# Lateral drift through focus of a two-beam coherent image

When a projection pupil passes two diffraction orders of a grating, the image is a sinusoidal fringe pattern. This page shows that a change of focus slides the pattern sideways at a constant rate and leaves its contrast unchanged. The rate is set by the directions of the two orders.

## Premises and conventions

The $z$ axis is the optical axis and points in the direction in which the light travels. The nominal image plane is $z=0$, so positive $z$ denotes a plane farther from the projection optics. The $x$ axis runs across the grating lines and the $y$ axis along them. All lengths and angles refer to the image side, which absorbs the magnification.

A plane wave travelling at an angle $\theta$ to the axis, counted from $+z$ towards $+x$, has the **pupil sine** $s=n\sin\theta$. This quantity carries a sign and includes the refractive index $n$ of the image space.

1. **Light and medium.** The light is monochromatic, with vacuum wavelength $\lambda$, vacuum wavenumber $k_0=2\pi/\lambda$ and time factor $e^{-i\omega t}$. The image space is homogeneous, isotropic, non-magnetic and lossless, so $n$ is real.
2. **Object and illumination.** The mask is uniform along $y$ and periodic along $x$, with image-side pitch $p$. It is lit by a single plane wave whose direction lies in the $xz$ plane. The undiffracted order has pupil sine $s_0$.
3. **Projection.** Mask and optics act linearly on the field, and the optics are shift-invariant. The pupil transmits waves with $|s|\le\mathrm{NA}$, where $\mathrm{NA}<n$, and blocks the rest.
4. **Two beams.** The pupil passes the undiffracted order and one first order, both with nonzero amplitude, and no other order.
5. **Polarisation.** Either both waves are TE, with the electric field along $y$, or both are TM, with the electric field in the $xz$ plane. In the TM case the two directions of travel are not perpendicular.
6. **Intensity.** The image intensity is defined as $I=|\mathbf E|^2$, which is proportional to the time-averaged electric energy density.

## Step 1: Directions of the orders

A translation by $p$ leaves the mask unchanged and multiplies the illuminating wave by $e^{ik_0s_0p}$. By premise 3 the image field acquires the same factor:

$$\mathbf E(x+p,0)=e^{ik_0s_0p}\,\mathbf E(x,0).$$

The product $\mathbf E(x,0)\,e^{-ik_0s_0x}$ therefore has period $p$ and can be expanded in the harmonics $e^{-2\pi imx/p}$, with integer $m$. Restoring the prefactor turns harmonic $m$ into $e^{ik_0s_mx}$, with

$$s_m=s_0-m\,\frac{\lambda}{p}. \tag{1}$$

We orient the $x$ axis so that the transmitted first order is $m=1$. Then $s_0-s_1=\lambda/p$, which is positive. Since $s_m$ decreases steadily with $m$, the pupil selects the orders $0$ and $1$ when it passes these two and blocks their two neighbours:

$$|s_0|\le\mathrm{NA},\qquad |s_1|\le\mathrm{NA},\qquad s_{-1}>\mathrm{NA},\qquad s_2<-\mathrm{NA}. \tag{2}$$

## Step 2: Propagation away from the image plane

By premise 1 each Cartesian component of the field obeys the Helmholtz equation, $\nabla^2E+n^2k_0^2E=0$. Inserting a wave $e^{ik_0(s_jx+\gamma_jz)}$, with $j=0$ or $1$, gives $s_j^2+\gamma_j^2=n^2$. The light travels towards $+z$, which selects the positive root:

$$\gamma_j=\sqrt{n^2-s_j^2}=n\cos\theta_j. \tag{3}$$

Both $\gamma_j$ are real and positive because $|s_j|\le\mathrm{NA}<n$. The field in the image space is the sum

$$\mathbf E(x,z)=a_0\,\mathbf e_0\,e^{ik_0(s_0x+\gamma_0z)}+a_1\,\mathbf e_1\,e^{ik_0(s_1x+\gamma_1z)}. \tag{4}$$

The complex amplitudes $a_j$ contain the diffraction amplitudes of the mask and the transmission and phase of the pupil. They are fixed by the field at $z=0$ and do not depend on $x$ or $z$.

The real unit vectors $\mathbf e_j$ are perpendicular to the directions of travel, as $\nabla\cdot\mathbf E=0$ requires. They are $(0,1,0)$ for TE and $(\cos\theta_j,0,-\sin\theta_j)$ for TM. Their scalar product $g=\mathbf e_0\cdot\mathbf e_1$ is

$$g_{\mathrm{TE}}=1,\qquad g_{\mathrm{TM}}=\cos(\theta_0-\theta_1)=\frac{\gamma_0\gamma_1+s_0s_1}{n^2}. \tag{5}$$

By premise 5, $g$ is nonzero in both cases.

## Step 3: The intensity

Multiplying (4) by its complex conjugate gives two direct terms and two cross terms. The direct terms are $|a_0|^2$ and $|a_1|^2$, because the exponentials have unit modulus for real $s_j$ and $\gamma_j$. The cross terms are complex conjugates of each other and add to twice the real part of either.

Define a constant phase $\varphi$ by $g\,a_0a_1^*=|g\,a_0a_1|\,e^{i\varphi}$. Then

$$I(x,z)=|a_0|^2+|a_1|^2+2|g\,a_0a_1|\cos\Phi(x,z), \tag{6}$$

with the fringe phase

$$\Phi(x,z)=k_0\left[(s_0-s_1)\,x+(\gamma_0-\gamma_1)\,z\right]+\varphi. \tag{7}$$

The whole dependence of the image on position and focus is contained in $\Phi$.

## Step 4: The drift

A given fringe is a line of constant $\Phi$. The bright fringes, for example, lie where $\Phi$ is a multiple of $2\pi$. Setting $d\Phi=0$ in (7) gives

$$\frac{dx}{dz}=-\frac{\gamma_0-\gamma_1}{s_0-s_1}, \tag{8}$$

where the division is allowed because $s_0-s_1=\lambda/p$ is nonzero.

To simplify the numerator, subtract the squares of (3) for the two orders. The term $n^2$ cancels:

$$\gamma_0^2-\gamma_1^2=s_1^2-s_0^2=-(s_0-s_1)(s_0+s_1).$$

The left side equals $(\gamma_0-\gamma_1)(\gamma_0+\gamma_1)$. Dividing by the positive sum $\gamma_0+\gamma_1$ gives

$$\gamma_0-\gamma_1=-(s_0-s_1)\,\frac{s_0+s_1}{\gamma_0+\gamma_1}. \tag{9}$$

Inserting (9) into (8) cancels the factor $s_0-s_1$ and leaves the **drift rate**

$$\boxed{\,D\equiv\frac{dx}{dz}=\frac{s_0+s_1}{\sqrt{n^2-s_0^2}+\sqrt{n^2-s_1^2}}\,} \tag{10}$$

No expansion in angle or in defocus was made, so (10) holds for every $z$ and every pair of orders that satisfy premises 1 to 6. The amplitudes and the polarisation do not appear in it.

## Step 5: Rigid translation and constant contrast

With (9), (10) and $k_0(s_0-s_1)=2\pi/p$, the phase (7) becomes $\Phi=2\pi(x-Dz)/p+\varphi$. Writing $x_0=-p\varphi/(2\pi)$ for the position of a bright fringe at $z=0$, we obtain

$$I(x,z)=\left(|a_0|^2+|a_1|^2\right)\left[1+V\cos\frac{2\pi\,(x-x_0-Dz)}{p}\right], \tag{11}$$

where

$$V=\frac{2|g\,a_0a_1|}{|a_0|^2+|a_1|^2}. \tag{12}$$

In any plane of fixed $z$ the cosine takes all values from $-1$ to $1$ over one pitch. The contrast, defined as $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$ in that plane, thus equals $V$, which does not depend on $z$.

Equation (11) also gives $I(x,z)=I(x-Dz,0)$: the defocused image is the in-focus image displaced by

$$\Delta x=Dz. \tag{13}$$

The two edges of a line defined by a fixed intensity threshold move together, so the line changes its position and keeps its width. A pupil aberration that adds constant phases to $a_0$ and $a_1$ changes $\varphi$ by the difference of these phases, and $x_0$ accordingly, but leaves $D$ and $V$ as they are.

## Consequences

### The fringes follow the bisector

Substitute $s_j=n\sin\theta_j$ and $\gamma_j=n\cos\theta_j$ in (10). The index cancels, and the sum-to-product identities give

$$D=\frac{2\sin\frac{\theta_0+\theta_1}{2}\cos\frac{\theta_0-\theta_1}{2}}{2\cos\frac{\theta_0+\theta_1}{2}\cos\frac{\theta_0-\theta_1}{2}}=\tan\frac{\theta_0+\theta_1}{2}. \tag{14}$$

The cancelled cosine is positive because both angles lie strictly between $-\pi/2$ and $\pi/2$. The bright fringes are therefore planes parallel to $y$ and to the bisector of the two directions of travel.

### Condition for zero drift

The denominator of (10) is positive and finite, so $D$ has the sign of $s_0+s_1$. It vanishes if and only if $s_1=-s_0$, that is, when the orders are symmetric about the axis. By (1) this happens at $s_0=b$, where

$$b=\frac{\lambda}{2p}. \tag{15}$$

The neighbouring orders then lie at $s_{-1}=3s_0$ and $s_2=-3s_0$, so (2) requires $\mathrm{NA}/3<s_0\le\mathrm{NA}$. A given illumination direction in this range thus gives a two-beam image with zero drift at a single pitch, $p=\lambda/(2s_0)$.

For other directions write $s_0=b+\delta$ and $s_1=-b+\delta$, and let $\gamma_b=\sqrt{n^2-b^2}$. The numerator of (10) is $2\delta$. The denominator is even in $\delta$, and the second derivative of $\sqrt{n^2-s^2}$ at $s=\pm b$ is $-n^2/\gamma_b^3$. Its Taylor series is therefore $2\gamma_b-n^2\delta^2/\gamma_b^3+O(\delta^4)$, and

$$D=\frac{\delta}{\gamma_b}\left[1+\frac{n^2\delta^2}{2\gamma_b^4}+O(\delta^4)\right]. \tag{16}$$

To leading order the drift is proportional to the offset $\delta$ of the midpoint of the two orders from the pupil centre.

## Numerical illustration

Take EUV light with $\lambda$ = 13.5 nm in vacuum ($n$ = 1), a numerical aperture of 0.33, a pitch $p$ = 26 nm and $s_0$ = 0.28. The spacing of the orders is $\lambda/p$ = 0.5192, and (1) and (3) give:

| Order $m$ | $s_m$ | Pupil | $\gamma_m$ |
|---|---|---|---|
| $-1$ | 0.7992 | blocked | not needed |
| $0$ | 0.2800 | passed | 0.9600 |
| $1$ | -0.2392 | passed | 0.9710 |
| $2$ | -0.7585 | blocked | not needed |

The conditions (2) are met. With $s_0+s_1$ = 0.04077 and $\gamma_0+\gamma_1$ = 1.9310, equation (10) gives the drift rate $D$ = 0.02111.

The rate is positive, so with increasing $z$ the fringes move towards $+x$, the side to which the undiffracted order is heading. At $z$ = 50 nm the displacement (13) is 1.06 nm. Keeping the displacement within ±0.5 nm requires $|z|$ to be at most 23.7 nm.

For the contrast, assume a model mask with amplitude ratio $|a_1/a_0|$ = 0.6 in both polarisations. Equations (5) and (12) then give the model contrasts $V$ = 0.882 for TE and $V$ = 0.763 for TM, with $g_{\mathrm{TM}}$ = 0.865. Both values are the same in every plane $z$, and both patterns drift at the same rate.

By (15), the symmetric illumination for this pitch has $s_0$ = 0.2596. The chosen direction is offset from it by $\delta$ = 0.02038, and with $\gamma_b$ = 0.9657 the leading term of (16) gives $D\approx$ 0.02111. Reducing $s_0$ by this offset keeps the two-beam conditions (2) satisfied and brings the drift to zero.

The plot below shows the drift rate (10) against the pitch for three illumination directions, with $\lambda$ = 13.5 nm and $n$ = 1, over a range in which all three satisfy (2) at a numerical aperture of 0.33. Each curve crosses zero at the single pitch $p=\lambda/(2s_0)$, which is 24.1 nm for $s_0$ = 0.28 and grows as $s_0$ is reduced. With increasing $z$, coarser gratings drift towards $+x$ and finer ones towards $-x$.

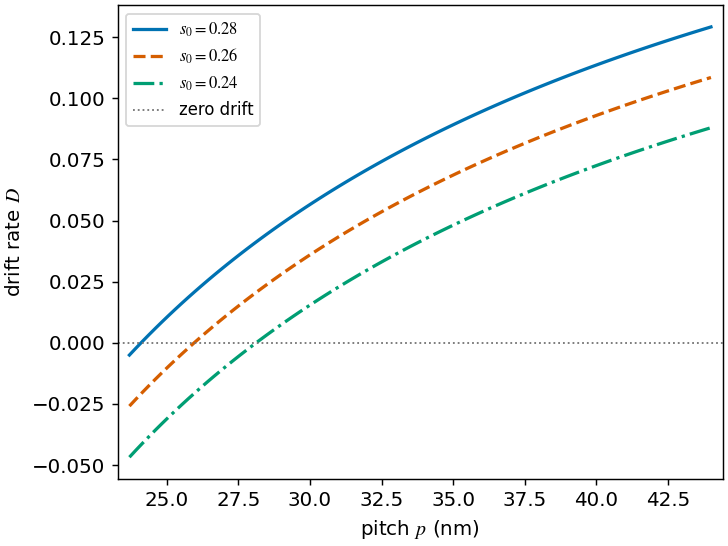

